**Why more terms make your 32 Å result worse**

You took the thick green line to be the safer choice at 32 Å because it keeps more terms. Follow the dotted line upwards, though, and compare the two green curves there. The errors are measured against the exact solution of the model equation for an electron's lowest level $e$ in a thin semiconductor body with hard walls.

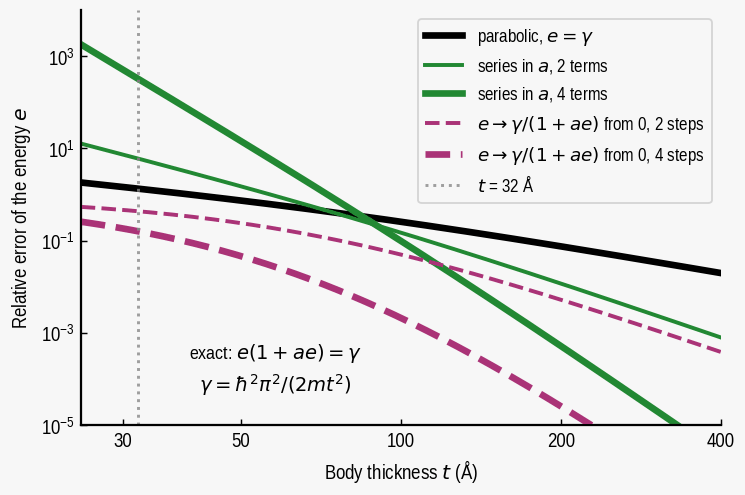

Here $\gamma$ is the level for a parabolic band, and $a$ measures the departure from that shape. The series is

$$e=\gamma\,[1-a\gamma+2(a\gamma)^2-5(a\gamma)^3+\dots]$$

At 32 Å, $a\gamma\approx3.16$, so the bracket reads $1-3.16+20-158$. Each "correction" outgrows the last, and the sum is even negative.

Now find where the green curves cross. To the right of it, four terms beat two, but that doesn't yet mean the series converges. That needs $4a\gamma\le1$. Since $a\gamma\propto1/t^2$, the limit is $t=32\sqrt{4\times3.16}\approx114$ Å, further right than the crossing.

For 32 Å, use the magenta method: put your latest $e$ into $\gamma/(1+ae)$ and repeat. Starting from 0, step one gives the black curve. Close to the solution, each step multiplies the error by about $ae/(1+ae)$ in size, which is always below 1. Thicker bodies have smaller $ae$, so the same two extra steps gain you more: watch the magenta curves separate.

Timing: a run of the calculation behind this took 0.14 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
